Dear colleague,

The lowest conduction states of cubic SrTiO$_3$ at $\Gamma$ are treated here as a $t_{2g}$ triplet. Symmetry fixes how many constants a fit may contain, and scaling tells you at which wave number each one can be read off. I write $\mathbf k$ for the wave vector from $\Gamma$ and order the real orbitals as $1=yz$, $2=zx$, $3=xy$.

\section*{How many constants there are}

Let $D$ be the unitary representation carried by the orbitals, $G$ the group of the wave vector with $h$ elements, and $K$ the set of quantities on which $H$ depends. Invariance means
\begin{equation}
D(g)\,H(g^{-1}K)\,D(g)^{-1}=H(K)\qquad\mbox{for all } g\in G .
\end{equation}
The left side is a linear action of $g$ on matrix-valued functions. On block $(\alpha,\beta)$ its character is $\chi_\alpha(g)\chi_\beta(g)^*\chi_K(g)$. The group average of this action projects on the invariant functions, so its trace is their number. For real $\chi_K$, complex conjugation of this real number gives
\begin{equation}
N_{\alpha\beta}=\frac1h\sum_g \chi_\alpha(g)^*\chi_\beta(g)\chi_K(g),
\qquad
\chi_K=\frac{\chi_v(g)^2+\chi_v(g^2)}2
\end{equation}
for terms quadratic in $\mathbf k$, where $\chi_v$ is the vector character. This is the count before time reversal.

Inversion leaves the triplet and all quadratic terms unchanged, so the 24 rotations suffice:
\begin{center}
\begin{tabular}{lrrrrr}
class & $E$ & $8C_3$ & $3C_2$ & $6C_4$ & $6C_2'$\\
$\chi$ of $t_{2g}$ & 3 & 0 & $-1$ & $-1$ & 1\\
$\chi_v$ & 3 & 0 & $-1$ & 1 & $-1$\\
$\chi_K$ & 6 & 0 & 2 & 0 & 2
\end{tabular}
\end{center}
The sum is $(9\cdot6+3\cdot2+6\cdot2)/24=3$. The three constants appear in
\begin{equation}
H_{11}=Lk_x^2+M(k_y^2+k_z^2),\qquad H_{12}=Nk_xk_y,
\end{equation}
and cyclic permutations. Hermiticity makes them real.

The order $n$ of the expansion is itself a parameter. Inversion removes odd $n$. Without spin or magnetic field, time reversal gives $H(\mathbf k)=H(-\mathbf k)^*$, so for even $n$ the matrix is real and symmetric. The factor $\chi^2$ must then be replaced by $[\chi(g)^2+\chi(g^2)]/2$, which takes the values $6,0,2,0,2$ in the table's order. The characters of all homogeneous polynomials are generated by $1/\det(1-zg)$. Averaging over the 48 operations, inversion included, gives
\begin{eqnarray}
\sum_n N_nz^n&=&\frac1{48}\left[\frac6{(1-z)^3}+\frac6{(1+z)^3}+\frac{36}{(1-z^2)^2}\right]
=\frac1{(1-z^2)^3},\nonumber\\
N_n&=&\frac{(n+2)(n+4)}8\qquad(n\mbox{ even}).
\end{eqnarray}
Thus there is one constant at $n=0$, three at $n=2$ and six at $n=4$. At large $n$ the number grows as $(n^2/8)(1+6/n+\cdots)$. Time reversal changes nothing at $n=2$, but at $n=4$ it removes one of seven constants.

\section*{Dimensions and a model}

$L$, $M$ and $N$ are energies times length squared. Without another scale, $E=Mk^2f(\hat{\mathbf k};L/M,N/M)$: a change of $k$ rescales the bands without changing their shape. Two further quantities break this scaling, the spin--orbit splitting $\Delta$ and the lattice constant $a$.

A term linear in the spin has $\chi_K=\chi_v$, because spin is an axial vector. The count is $(9\cdot3-3+6-6)/24=1$, so there is one $\mathbf k$-independent spin--orbit constant. I take
\begin{equation}
H_{\rm so}=-\frac{2\Delta}3\,\mathbf l\cdot\mathbf s,\qquad (l_k)_{ij}=-i\epsilon_{kij},\qquad \Delta>0,
\end{equation}
with $\mathbf s$ half the Pauli matrices. At $k=0$ this gives a quartet at $-\Delta/3$ and a doublet at $2\Delta/3$. I leave out $\mathbf k$-dependent spin--orbit terms. Dimensional analysis then gives
\begin{equation}
\frac E\Delta=F\left(\frac k{k_{\rm so}},\hat{\mathbf k};\frac LM,\frac NM,k_{\rm so}a\right),\qquad
k_{\rm so}=\sqrt{\frac{\Delta}{M-L}} ,
\end{equation}
for $M>L>0$.

For numbers I use $a=$ 3.905 \AA\ (room temperature, compiled value, Zhang 2017) and a lattice model. Orbital 1 has the energy $2t_h(1-\cos k_xa)+2t_l(2-\cos k_ya-\cos k_za)$, and the off-diagonal element is $w\sin k_xa\,\sin k_ya$, both continued cyclically. Hence $L=t_ha^2$, $M=t_la^2$ and $N=wa^2$. The assumed parameters are $t_l=$ 500 meV, $t_h=$ 40 meV, $w=$ 50 meV and $\Delta=$ 20 meV. Everything computed from them belongs to the model and is no measurement of SrTiO$_3$.

\section*{Spin--orbit coupling against kinetic energy}

Take $\mathbf k$ along $[100]$ and set $x=(M-L)k^2/\Delta=(k/k_{\rm so})^2$. Orbital 1 lies $x\Delta$ below the other two. With angular momentum quantised along $\mathbf k$, one pair of bands stays at $Mk^2-\Delta/3$. The states with total projection $\pm1/2$ mix through
\begin{equation}
Mk^2+\Delta\left(\begin{array}{cc}1/3&-\sqrt2/3\\-\sqrt2/3&-x\end{array}\right).
\end{equation}
The lower eigenvalue is
\begin{equation}
E=Mk^2+\frac\Delta2\left[\frac13-x-\sqrt{1+\frac{2x}3+x^2}\,\right].
\end{equation}
Expanding the root at both ends gives
\begin{eqnarray}
E&=&-\frac\Delta3+\frac{2L+M}3k^2-\frac{2(M-L)^2k^4}{9\Delta}+\cdots\qquad(k\ll k_{\rm so}),\\
E&=&Lk^2-\frac{2\Delta^2}{9(M-L)k^2}+\cdots\qquad(k\gg k_{\rm so}).
\end{eqnarray}
The two leading corrections have equal size at $x=1$, and this defines the crossover $k=k_{\rm so}$. In the model $k_{\rm so}=$ 0.534 nm$^{-1}$.

The two regimes report different masses. Below the crossover the mass is $3\hbar^2/[2(2L+M)]$, or 1.29 $m_e$ in the model; above it the mass is $\hbar^2/2L$, or 6.25 $m_e$. Their ratio,
\begin{equation}
\frac{m_{\rm high}}{m_{\rm low}}=\frac{2L+M}{3L},
\end{equation}
tends to $M/(3L)+2/3$ for $L\ll M$ and to $1+(M-L)/(3L)$ for $L\to M$. The low-$k$ coefficient changes from being dominated by $M/3$ to being dominated by $2L/3$ at $L=M/2$. If $L$ is small, data taken below $k_{\rm so}$ therefore determine chiefly $M$, even though they come from the lowest band.

Strain follows the same pattern. A symmetric strain tensor has the character $\chi_K$ of the quadratic terms, so it also brings three constants. Let $\varepsilon_{xx}$ alone shift orbital 1 by $l\varepsilon_{xx}$ and the others by $m\varepsilon_{xx}$. At $k=0$ the formulas above hold with $x=(m-l)\varepsilon_{xx}/\Delta$ and $Mk^2$ replaced by $m\varepsilon_{xx}$. For an assumed $m-l=$ 2 eV, strain and spin--orbit coupling balance at $\varepsilon_{xx}=$ 1 percent.

\section*{The lattice, and where to read off $L$}

For one cosine band,
\begin{equation}
2t(1-\cos ka)=t(ka)^2\left[1-\frac{(ka)^2}{12}+\cdots\right],
\end{equation}
while near the zone boundary it is $4t-t(\pi-ka)^2+\cdots$. The curvature changes sign at $ka=\pi/2$, here $k=$ 4.02 nm$^{-1}$. I take this as the crossover from the small to the large lattice regime.

Heavy-mass parabolas along $[100]$ thus need $k_{\rm so}\ll k\ll 1/a$. Such a window requires $(k_{\rm so}a)^2=\Delta/(t_l-t_h)\ll1$; in the model this ratio is 0.0435. If $\Delta$ grows to $t_l-t_h$, the window is gone.

Inside the window, the slope against $k^2$ avoids the unknown energy zero. To leading order in each correction,
\begin{equation}
\frac1L\frac{dE}{d(k^2)}=1-\frac{(ka)^2}6+\frac{2\Delta^2}{9(t_l-t_h)t_h(ka)^4}.
\end{equation}
The lattice lowers the apparent $L$ and spin--orbit coupling raises it. The two cancel at
\begin{equation}
k_*a=\left[\frac{4\Delta^2}{3(t_l-t_h)t_h}\right]^{1/6}.
\end{equation}
This scales as $\Delta^{1/3}$, so an eightfold change of $\Delta$ moves $k_*$ by a factor of 2. The model gives $k_*=$ 1.42 nm$^{-1}$. Solving the complete $[100]$ lattice band for the point where the slope equals $L$ gives 1.40 nm$^{-1}$. At $k_*$ each of the two opposing corrections amounts to 5.12 percent of $L$.

At which wave number does the slope of the lowest $[100]$ band give the true $L$? The plot shows $(1/L)\,dE/d(k^2)$ for the complete lattice band and with either correction alone, at $t_l=$ 500 meV, $t_h=$ 40 meV, $\Delta=$ 20 meV and $a=$ 3.905 \AA. The complete curve falls from 4.83 at small $k$, where spin--orbit coupling dominates, passes through 1 close to $k_*$, and then follows the lattice curve below 1.

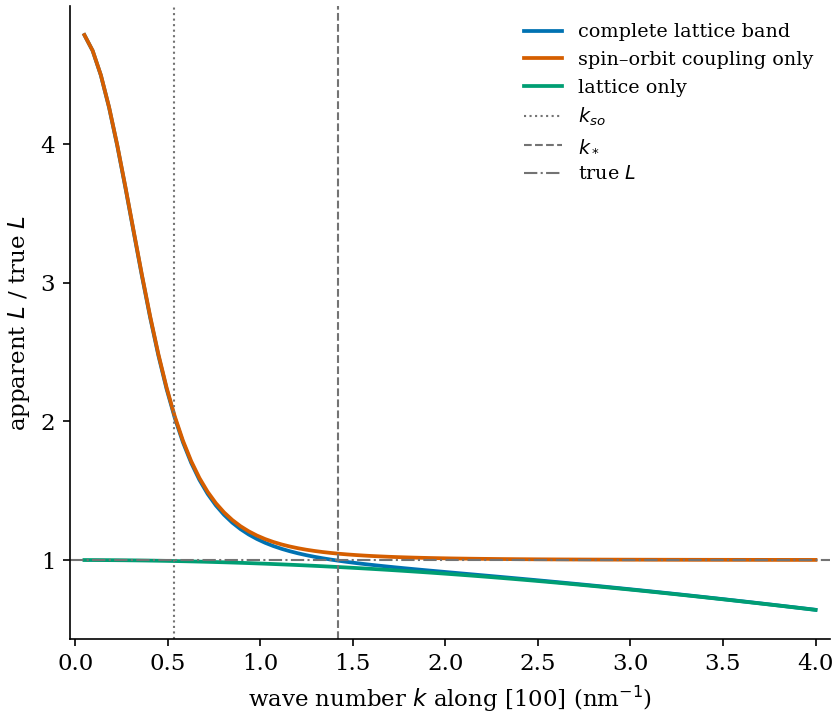

\section*{Finding $N$}

Along $[100]$ the constant $N$ drops out. Turn $\mathbf k$ by an angle $\phi$ from $[100]$ in the $xy$ plane and neglect $\Delta$ and lattice corrections. Orbitals 1 and 2 then give
\begin{equation}
E_\pm=\frac{k^2}2\left[L+M\pm\sqrt{(M-L)^2\cos^22\phi+N^2\sin^22\phi}\,\right].
\end{equation}
For small $N$ at fixed $\phi$ away from the diagonal, the shifts are
\begin{equation}
\delta E_\pm=\pm\frac{N^2k^2\sin^22\phi}{4(M-L)|\cos2\phi|},
\end{equation}
which is second order. On the diagonal $[110]$ the splitting is $|N|k^2$, which is first order. The two terms under the root are equal at an angular distance
\begin{equation}
\delta_c=\frac12\arctan\frac{|N|}{M-L}
\end{equation}
from the diagonal, 3.10 degrees in the model. Your angular resolution should be finer than this if the splitting is to give $N$ directly.

In the opposite regime, $|N|\gg M-L$ and $\sin2\phi\neq0$, the root becomes $|N\sin2\phi|+(M-L)^2\cos^22\phi/(2|N\sin2\phi|)$. Positive band energies restrict this regime. The lower band on $[110]$ requires $|N|<L+M$, so
\begin{equation}
\frac{|N|}{M-L}<\frac{M+L}{M-L},
\end{equation}
and a large ratio requires $L$ close to $M$. On $[111]$ the energies are $(L+2M+2N)k^2/3$ once and $(L+2M-N)k^2/3$ twice, which adds the condition $N>-(L+2M)/2$.

Spin--orbit coupling sets the last crossover. On $[110]$, let $\Delta$ and $|N|k^2$ both be much smaller than $(M-L)k^2$, so that orbital 3 is far away. For each spin projection along $z$, orbitals 1 and 2 are coupled by $Nk^2/2$ plus an imaginary term of size $\Delta/3$. Their splitting is
\begin{equation}
S=\sqrt{N^2k^4+\frac{4\Delta^2}9}.
\end{equation}
For small $|N|k^2/\Delta$ it is $2\Delta/3+3N^2k^4/(4\Delta)$. For large $|N|k^2/\Delta$ it is $|N|k^2+2\Delta^2/(9|N|k^2)$. The crossover lies at
\begin{equation}
k_N=\sqrt{\frac{2\Delta}{3|N|}},\qquad \frac{k_N}{k_{\rm so}}=\sqrt{\frac{2(M-L)}{3|N|}} ,
\end{equation}
which is 1.32 nm$^{-1}$ in the model, above $k_{\rm so}$.

For your fit this suggests an order of work. Below $k_{\rm so}$ along $[100]$, the lowest band gives $(2L+M)/3$. Near $k_*$ its slope gives $L$, and the two results together give $M$. On $[110]$, plot $S^2$ against $k^4$ under the conditions just stated: the slope is $N^2$ and the intercept is $4\Delta^2/9$. The sign of $N$ then follows from $[111]$, at wave numbers where $\Delta\ll|N|k^2$ and $ka\ll1$: the nondegenerate orbital level lies above the degenerate pair for $N>0$ and below it for $N<0$.